Silicon carbide is a stack of identical Si–C bilayers, and each bilayer sits on one of three lateral sites, A, B or C. Neighbours never share a site, so every step up the stack is either "forward" (A→B→C→A) or "backward". A structure that repeats after $n$ bilayers is therefore a word of $n$ signs, such as $+++---$. How many different structures, or polytypes, have a shortest repeat of exactly $n$ bilayers?

A quick estimate takes three factors:

- There are $2^n$ sign words.
- About one third of them bring the stack back to its starting site, as a repeating cell must. Call these words closed.
- Each crystal is described by up to $2n$ words: the cell can start at any of $n$ bilayers, and a half-turn about the stacking axis flips all signs.

Together they give $2^n/(6n)$. The figure compares this with the exact number $N$, obtained by counting ideal, fault-free stacks. The error is split at an intermediate quantity, $P/(2n)$, where $P$ is the exact number of closed words that do not already repeat a shorter closed cell.

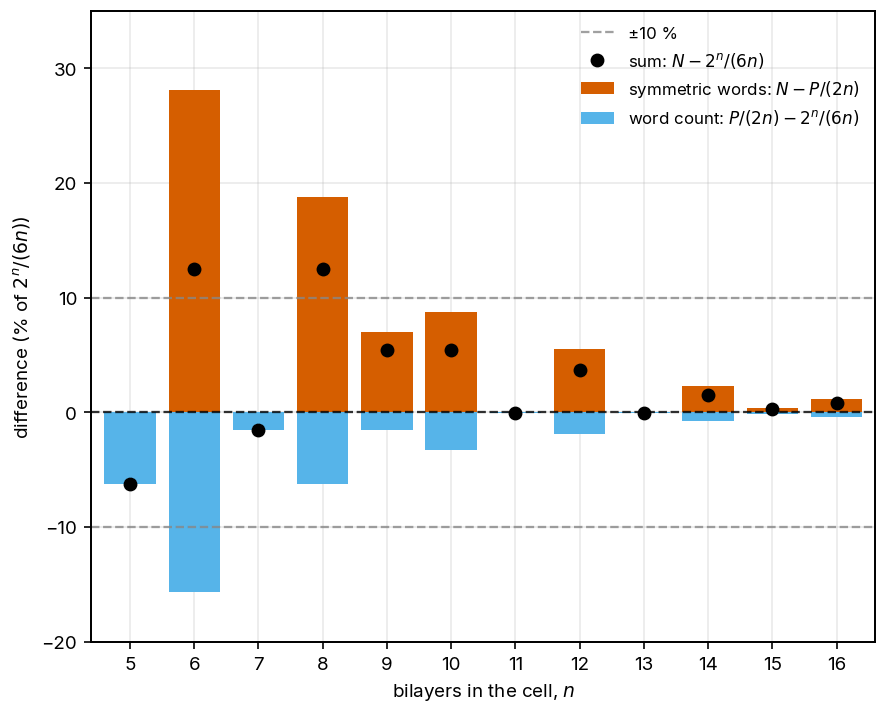

**Why the blue bars point down.** The estimate includes words that do not belong to $n$. An eight-letter word made of the same closed four-letter word twice is really a four-bilayer structure, and must be removed. For even $n$ most of the removed words are of this kind, a closed half written twice. A half has $2^{n/2}$ possible sign patterns, of which about a third close, so roughly $2^{n/2}/3$ words go. Compared with the $2^n/3$ words assumed by the estimate, that is a fraction $2^{-n/2}$.

**Why the orange bars point up.** Dividing by $2n$ assumes that every crystal has $2n$ different descriptions. Symmetric ones have fewer. Take $+++---$, the polytype known as 6H: shifting it by three places does the same as flipping all its signs, so it has 6 descriptions instead of 12. Division by 12 counts it as half a crystal, and the orange bar gives back the missing half.

For even $n$, most such words consist of any half followed by its sign-flipped copy. Here the half need not close, because the second half undoes whatever displacement the first produced. All $2^{n/2}$ patterns are therefore available, three times as many as for the blue bars. Each adds $1/(2n)$ to the count, so the orange correction is about $3\times2^{-n/2}$ of the estimate.

Compare the two bars at $n=8$, and again at 12 or 16: the factor of three is there in the lengths. It comes from the closure condition, which restricts one family of words and leaves the other free. At $n=6$ the ratio is smaller, since in so short a cell the few exceptions to these rules still weigh heavily.

**What remains.** Adding the two corrections gives, for even $n$,

$$
\frac{N-2^n/(6n)}{2^n/(6n)}\approx 3\times2^{-n/2}-2^{-n/2}=2\times2^{-n/2}.
$$

The black dots show the exact sum. Two more bilayers should roughly halve it, which can be followed from 8 through 10, 12 and 14 to 16. The approximation drops below 10 % when $2^{n/2}>20$, so the first even cell length to qualify is $n=10$.

**Odd cells.** An odd word cannot be cut into two equal halves, so the main source of both corrections is gone. Find the four columns with no orange at all: their $n$ are all prime. A prime-length word cannot be built from equal shorter blocks, except by repeating a single sign, and for these lengths such a word does not close. Every crystal then has its full set of $2n$ descriptions. What is left is a small blue remainder, because the number of closed words is $(2^n-2)/3$ and not exactly $2^n/3$.

The other two odd columns, 9 and 15, do have orange bars. They are multiples of three, which allows words like $++-\,++-\,++-$. Its signs repeat after three bilayers, but each block moves the stack to another site, so only three blocks together close. The structure truly has nine bilayers, yet fewer than 18 descriptions. Such words are determined by a third of their letters, so their share falls even faster with $n$ than that of the even-cell symmetry.

**Where the formula is good enough.** For an error below 10 %, use $2^n/(6n)$ for every cell of nine bilayers or more; among the shorter cells drawn, 5 and 7 also qualify. For an error below 1 %, it is safe from 15 upward. Both ranges stay open beyond the last column, since the corrections keep shrinking exponentially.

If you need the exact integer, the ranking changes. At $n=16$ the formula gives 682.7 while the true count is 688: a tiny percentage, but five structures missing. At $n=5$ the percentage error is much larger, yet $32/30$ rounds to the correct count, 1. The same holds for every prime from 5 on, where the formula is too high by only $1/(3n)$ of a structure and rounding always repairs it.